# Bochner's theorem and the positivity of spectra

## Premises and conventions

A function $C:\mathbb R\to\mathbb C$ is **positive definite** if, for every finite set of points $t_1,\dots,t_N$ and all complex weights $c_1,\dots,c_N$, the number

$$Q=\sum_{j,k=1}^{N}c_j^*\,c_k\,C(t_j-t_k) \tag{1}$$

is real and nonnegative. The star denotes complex conjugation, and $Q=0$ is allowed.

A **finite positive measure** $\mu$ gives a nonnegative weight to every Borel set of frequencies and has a finite total mass $\mu(\mathbb R)$. It may contain point weights, which are sharp spectral lines. Its transform is defined as

$$C(t)=\int e^{i\omega t}\,d\mu(\omega). \tag{2}$$

Integrals without limits run over the whole space, and "integrable" means absolutely integrable. The **spectrum** of an integrable function $C$ is

$$P(\omega)=\int C(t)\,e^{-i\omega t}\,dt. \tag{3}$$

We take as known Fubini's theorem, dominated and monotone convergence, Prokhorov's theorem (stated where it is used), and Fourier inversion for a continuous integrable function with an integrable transform. We also use the Gaussian integral

$$\int e^{-py^2}e^{-iky}\,dy=\sqrt{\frac{\pi}{p}}\;e^{-k^2/4p},\qquad p>0. \tag{4}$$

**Bochner's theorem.** A continuous function $C$ is positive definite if and only if it has the form (2) with a finite positive measure $\mu$. This measure is unique.

## Step 1. A positive measure gives a positive definite function

> **Predict.** Insert (2) into (1). What does the double sum become at one fixed frequency?

The exponential factorises into a part that depends on $t_j$ and a part that depends on $t_k$. The two sums are complex conjugates of each other, so

$$Q=\int\Big|\sum_k c_k\,e^{-i\omega t_k}\Big|^2 d\mu(\omega)\ \ge 0.$$

The integrand of (2) is continuous in $t$ and has modulus 1, and $\mu$ is finite. Dominated convergence therefore makes $C$ continuous. This proves one direction of the theorem.

For the converse, Steps 2 to 5 assume that $C$ is continuous and positive definite, and construct $\mu$.

## Step 2. One point and two points

> **Predict.** Can $|C(t)|$ exceed $C(0)$? Try (1) with $N=1$ and then with $N=2$.

A single point gives $C(0)\ge0$. The points $t_1=t$, $t_2=0$ with weights $c_1=1$, $c_2=z$ give

$$Q=(1+|z|^2)\,C(0)+z\,C(t)+z^*\,C(-t).$$

This must be real. The choice $z=1$ shows that the imaginary parts of $C(t)$ and $C(-t)$ are opposite, and $z=i$ shows that their real parts are equal. Next choose $z$ with $|z|=1$ and with the phase that makes $zC(t)=-|C(t)|$. Then $Q=2C(0)-2|C(t)|$, which must be nonnegative. Altogether,

$$C(-t)=C(t)^*,\qquad |C(t)|\le C(0). \tag{5}$$

If $C(0)=0$, then $C$ vanishes and $\mu=0$ represents it. From here on let $C(0)>0$.

## Step 3. A damped spectrum is nonnegative

Let $f$ be continuous and integrable. Take equally spaced points in $[-L,L]$, with spacing $\Delta$ and weights $c_j=f(t_j)\Delta$. Then (1) is a Riemann sum of a continuous function, and its limit for $\Delta\to0$ is a nonnegative double integral. By (5) the integrand is bounded in modulus by $C(0)|f(s)||f(u)|$, so dominated convergence allows $L\to\infty$:

$$\iint f(s)^*f(u)\,C(s-u)\,ds\,du\ \ge0. \tag{6}$$

A bounded function need not be integrable, so (3) may not exist. For $\varepsilon>0$ we therefore define

$$C_\varepsilon(t)=C(t)\,e^{-\varepsilon t^2},\qquad P_\varepsilon(\omega)=\int C_\varepsilon(t)\,e^{-i\omega t}\,dt.$$

> **Predict.** Which function $f$ turns (6) into a positive multiple of $P_\varepsilon(\omega)$?

Take the Gaussian wave packet $f(u)=e^{-2\varepsilon u^2}e^{i\omega u}$. Change variables to $t=s-u$ and $v=(s+u)/2$, for which the Jacobian has modulus 1. Since $2(s^2+u^2)=4v^2+t^2$,

$$f(s)^*f(u)=e^{-4\varepsilon v^2}\,e^{-\varepsilon t^2}\,e^{-i\omega t}.$$

The integral over $v$ follows from (4), and (6) becomes

$$\sqrt{\frac{\pi}{4\varepsilon}}\;P_\varepsilon(\omega)\ge0. \tag{7}$$

Thus $P_\varepsilon$ is nonnegative at every frequency and for every $\varepsilon>0$.

## Step 4. The damped spectrum has finite mass

> **Predict.** What is $\int P_\varepsilon\,d\omega/2\pi$, and which condition of the inversion theorem is still unproved?

Inversion would give $C(0)$, but it requires $P_\varepsilon$ to be integrable. To prove this, multiply by $e^{-\lambda\omega^2}$ with $\lambda>0$. The double integral then converges absolutely, and Fubini's theorem with (4) gives

$$\int P_\varepsilon(\omega)\,e^{-\lambda\omega^2}\frac{d\omega}{2\pi}=\int C_\varepsilon(t)\,G_\lambda(t)\,dt,\qquad G_\lambda(t)=\frac{e^{-t^2/4\lambda}}{\sqrt{4\pi\lambda}}.$$

Let $\lambda$ decrease to zero. The kernel $G_\lambda$ has unit area and concentrates at $t=0$. Because $C_\varepsilon$ is bounded and continuous, the right side tends to $C_\varepsilon(0)=C(0)$. On the left, the integrand is nonnegative by (7) and increases to $P_\varepsilon/2\pi$. Monotone convergence gives $\int P_\varepsilon\,d\omega/2\pi=C(0)$.

Inversion is now justified. With $d\mu_\varepsilon=P_\varepsilon\,d\omega/2\pi$,

$$C_\varepsilon(t)=\int e^{i\omega t}\,d\mu_\varepsilon(\omega),\qquad \mu_\varepsilon(\mathbb R)=C(0). \tag{8}$$

## Step 5. Removing the damping

> **Predict.** All the $\mu_\varepsilon$ have the same mass, but mass could escape to infinite frequency as $\varepsilon\to0$. Which premise prevents this?

Continuity at $t=0$ prevents it. Average $C(0)-C_\varepsilon(t)$ over $-a\le t\le a$ and use (8):

$$\frac1{2a}\int_{-a}^{a}\big[C(0)-C_\varepsilon(t)\big]\,dt=\int\Big(1-\frac{\sin\omega a}{\omega a}\Big)\,d\mu_\varepsilon(\omega).$$

The integrand on the right is nonnegative, and it is at least $1/2$ where $|\omega|\ge2/a$. On the left, for $\varepsilon\le1$ and $|t|\le a$, the bound (5) and $1-e^{-\varepsilon t^2}\le a^2$ give

$$|C(0)-C_\varepsilon(t)|\le|C(0)-C(t)|+C(0)\,a^2.$$

Combining the two estimates,

$$\mu_\varepsilon\big(|\omega|\ge2/a\big)\le2\max_{|t|\le a}|C(0)-C(t)|+2C(0)\,a^2.$$

The right side does not depend on $\varepsilon$ and tends to zero as $a\to0$. A family of measures whose tails are uniformly small in this sense is called **tight**.

Prokhorov's theorem states that a tight sequence of positive measures of equal finite mass has a subsequence that converges weakly to a positive measure $\mu$ of that mass. Weak convergence means that the integral of every bounded continuous function converges. Apply the theorem along a sequence $\varepsilon\to0$, with the function $e^{i\omega t}$. The left side of (8) tends to $C(t)$ and the right side to $\int e^{i\omega t}d\mu$. This is (2), with $\mu(\mathbb R)=C(0)$.

For uniqueness, let $\mu$ be any finite positive measure that satisfies (2). Inserting (2) into the definition of $P_\varepsilon$ and using (4) gives

$$\frac{P_\varepsilon(\omega)}{2\pi}=\int G_\varepsilon(\omega-\nu)\,d\mu(\nu).$$

Since $G_\varepsilon$ concentrates at zero, $\mu_\varepsilon$ converges weakly to this $\mu$. The $\mu_\varepsilon$ are fixed by $C$, and a weak limit is unique, so $\mu$ is fixed by $C$. The theorem is proved.

If $C$ is itself integrable, dominated convergence gives $P_\varepsilon\to P$ at every frequency. Then $P$ is nonnegative, Step 4 applies with $\varepsilon=0$, and

$$P(\omega)\ge0,\qquad d\mu=P(\omega)\,\frac{d\omega}{2\pi}. \tag{9}$$

## Step 6. Power spectra

Let $X(t)$ be a random signal with finite second moments, and let angle brackets denote the ensemble average. Assume that its autocorrelation $C(t)=\langle X(s+t)X(s)^*\rangle$ is independent of $s$ and continuous in $t$.

> **Predict.** For which random variable is $Q$ the mean squared modulus?

Since $C(t_j-t_k)=\langle X(t_j)X(t_k)^*\rangle$,

$$Q=\Big\langle\Big|\sum_j c_j^*\,X(t_j)\Big|^2\Big\rangle\ge0. \tag{10}$$

The autocorrelation is therefore positive definite and obeys (5). Its measure $\mu$ is the power spectrum. Every frequency band carries nonnegative power, and the total is $\langle|X|^2\rangle$. A function that violates (1) cannot be the autocorrelation of any such signal.

## Step 7. Stretched and compressed exponentials

Consider the candidate autocorrelation

$$C(t)=\exp\big(-|t/\tau|^b\big),\qquad \tau>0,\quad b>0.$$

It is continuous and satisfies (5) for every $b>0$.

> **Predict.** Two points exclude no exponent. Take three points $0,\Delta,2\Delta$ with weights $1,-2,1$. For which $b$ does $Q$ become negative at small $\Delta$?

**The case $b>2$.** With $y=(\Delta/\tau)^b$,

$$Q=6-8e^{-y}+2e^{-2^b y}=2\,(4-2^b)\,y+O(y^2).$$

For $b>2$ the leading coefficient is negative, so $Q<0$ at sufficiently small $\Delta$. These exponents are excluded, which also shows that (5) does not imply positive definiteness.

**The case $b=2$.** Equation (4) gives $P(\omega)=\sqrt\pi\,\tau\,e^{-\omega^2\tau^2/4}$. This is positive and integrable, so the Gaussian is positive definite by inversion and Step 1.

**The case $0<b<2$.** Here (1) must be proved for all points and weights.

> **Predict.** If $\varphi$ is the transform of a finite positive measure, is $e^{\varphi}$ positive definite?

It is. The product of two transforms is $\iint e^{i(\omega+\nu)t}d\mu_1(\omega)\,d\mu_2(\nu)$, the transform of the convolution of the two measures, which is again finite and positive. Every power $\varphi^m$ is therefore positive definite. Since $Q$ is a finite sum and is linear in the function, its sign survives sums with nonnegative coefficients and pointwise limits. Hence $e^\varphi=\sum_m\varphi^m/m!$ is positive definite.

To use this, put $u=t/\tau$ and define

$$K_b=\int_0^\infty\frac{1-\cos y}{y^{1+b}}\,dy.$$

The integral converges at zero because $b<2$ and at infinity because $b>0$, and it is positive. The substitution $y=k|u|$ gives

$$|u|^b=\frac1{K_b}\int_0^\infty\frac{1-\cos ku}{k^{1+b}}\,dk.$$

For a cutoff $\kappa>0$, set

$$\varphi_\kappa(u)=\frac1{K_b}\int_\kappa^\infty\frac{\cos ku}{k^{1+b}}\,dk.$$

This is the transform of the positive integrable density $1/(2K_b|k|^{1+b})$ on $|k|\ge\kappa$. Thus $\exp[\varphi_\kappa(u)-\varphi_\kappa(0)]$, a positive multiple of $e^{\varphi_\kappa}$, is positive definite. As $\kappa\to0$ its exponent tends to $-|u|^b$, and the pointwise limit is positive definite too.

The three cases together show that, for $b>0$,

$$\exp\big(-|t/\tau|^b\big)\ \text{is positive definite if and only if}\ b\le2.$$

## Step 8. The structure factor

Consider an infinite, statistically homogeneous and isotropic liquid with particle positions $\mathbf r_i$ and mean number density $n$. Define the pair distribution function $g$ so that $n^2g(r)$ is the mean density of ordered pairs of distinct particles at two points a distance $r$ apart. Assume that $h=g-1$ is integrable over space.

The density fluctuation is $\delta\rho(\mathbf r)=\sum_i\delta(\mathbf r-\mathbf r_i)-n$. Separating the terms that contain the same particle twice from those with two distinct particles gives

$$\langle\delta\rho(\mathbf r'+\mathbf r)\,\delta\rho(\mathbf r')\rangle=n\,\delta(\mathbf r)+n^2h(r). \tag{11}$$

The structure factor is the spatial Fourier transform of (11) divided by $n$. Carrying out the angular integration,

$$S(q)=1+n\int h(r)\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r=1+\frac{4\pi n}{q}\int_0^\infty h(r)\,r\sin qr\,dr, \tag{12}$$

where the last form is read as a limit at $q=0$.

> **Predict.** Which premise of Bochner's theorem does (11) violate, and how can it be restored?

The delta term is a distribution and not a continuous function. To remove it, convolve $\delta\rho$ with $w(\mathbf r)=G_\lambda(x)G_\lambda(y)G_\lambda(z)$, whose transform is $e^{-\lambda q^2}$. The autocorrelation of the smoothed field is (11) convolved twice with $w$. It is continuous and integrable, and it is positive definite by the argument of (10).

Steps 2 and 3 hold for vector arguments, with the Gaussian integral done once for each component. The limit $\varepsilon\to0$ that led to $P\ge0$ in (9) holds as well. The transform of the smoothed autocorrelation is therefore nonnegative. By the convolution theorem it equals $n\,e^{-2\lambda q^2}S(q)$, and the factor in front of $S$ is positive. Hence

$$S(q)\ge0\quad\text{for every } q, \text{ including } q=0. \tag{13}$$

To interpret $S(0)$, integrate (11) over both positions in a sphere of volume $V$. The number $N_V$ of particles in the sphere has mean $nV$ and satisfies

$$\frac{\operatorname{Var}N_V}{\langle N_V\rangle}=1+n\int h(r)\,\gamma_V(r)\,d^3r.$$

Here $\gamma_V(r)$ is the fraction of the sphere that overlaps a copy displaced by $r$. It lies between 0 and 1 and tends to 1 as the sphere grows, so the ratio tends to $S(0)$ by dominated convergence. A negative $S(0)$ would mean a negative variance.

## Step 9. The step-function model

Let $g(r)=0$ for $r<\sigma$ and $g(r)=1$ for $r\ge\sigma$, where $\sigma$ is a core diameter. Define the packing fraction $\eta=\pi n\sigma^3/6$.

> **Predict.** This $g$ is nonnegative at any density. Is its $S(q)$ nonnegative too? At which $q$ is $S$ smallest?

Now $h=-1$ inside the core and $h=0$ outside. Integration by parts gives $\int_0^\sigma r\sin qr\,dr=(\sin q\sigma-q\sigma\cos q\sigma)/q^2$, so (12) becomes

$$S(q)=1-8\eta\,F(q\sigma),\qquad F(x)=\frac{3(\sin x-x\cos x)}{x^3}. \tag{14}$$

The function $F(q\sigma)$ is the average of $e^{-i\mathbf q\cdot\mathbf r}$ over a ball of radius $\sigma$. It is thus the transform of a positive measure of unit mass, and (5) gives $|F|\le F(0)=1$. The minimum of $S$ lies at $q=0$, and the model satisfies (13) if and only if

$$S(0)=1-\frac{4\pi}{3}n\sigma^3=1-8\eta\ge0,\qquad\text{that is,}\qquad \eta\le\frac18. \tag{15}$$

For any $g$ that vanishes inside the core but is otherwise unspecified, splitting the integral (12) at $\sigma$ turns $S(0)\ge0$ into

$$N_{\rm ex}\equiv4\pi n\int_\sigma^\infty\big[g(r)-1\big]\,r^2\,dr\ \ge\ 8\eta-1. \tag{16}$$

Here $N_{\rm ex}$ is the net excess number of neighbours outside the core, relative to a uniform distribution.

## Numerical illustration: a step model for liquid aluminium

Represent liquid aluminium by a model liquid with an assumed density $n$ = 50 nm$^{-3}$ and an assumed core diameter $\sigma$ = 0.25 nm. The results below belong to this model.

> **Predict.** Estimate $4\pi n\sigma^3/3$. Does the model pass (15)?

The product is $8\eta$ = 3.27. The packing fraction is $\eta$ = 0.409, which exceeds $1/8$, and $S(0)$ = −2.27. The model fails the test.

At this core diameter, (15) allows densities up to $3/(4\pi\sigma^3)$ = 15.3 nm$^{-3}$. At the assumed density, it allows diameters up to $\sigma_{\max}=(3/4\pi n)^{1/3}$ = 0.168 nm. Equation (14) gives the following values at the assumed density.

| $q$ (nm$^{-1}$) | $S(q)$ with the assumed $\sigma$ | $S(q)$ with $\sigma_{\max}$ |
|---|---|---|
| 0 | -2.272 | 0 |
| 5 | -1.789 | 0.069 |
| 10 | -0.634 | 0.256 |
| 15 | 0.534 | 0.509 |
| 20 | 1.187 | 0.760 |

Written as an average over the ball, $F(x)=3\int_0^1v^2\,\frac{\sin xv}{xv}\,dv$. It decreases on $0\le x\le\pi$ because $(\sin y)/y$ does. For the assumed $\sigma$, the equation $8\eta F(x)=1$ has its root in this interval at $x$ = 3.136. Thus $S(q)$ is negative for all $q$ below 12.5 nm$^{-1}$.

Where does the step model violate $S(q)\ge0$, and how does a smaller core remove the violation? The plot shows (14) at the fixed density $n$ = 50 nm$^{-3}$: for the assumed $\sigma$ = 0.25 nm, the curve starts at $S(0)$ = −2.27, crosses zero at 12.5 nm$^{-1}$ and then oscillates about 1, so only the long wavelengths break the bound. For $\sigma_{\max}$ = 0.168 nm, it touches zero at $q=0$ and is positive everywhere else.

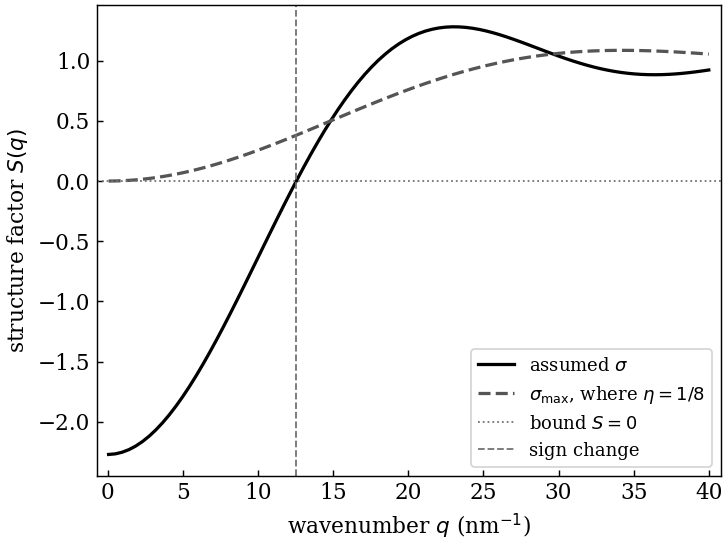

No homogeneous arrangement of particles has this step-function $g(r)$ at the assumed density. By (16), any liquid that satisfies the premises of Step 8 with the same $n$ and the same core must have $g>1$ somewhere outside the core, with a net excess of at least 2.27 neighbours per particle.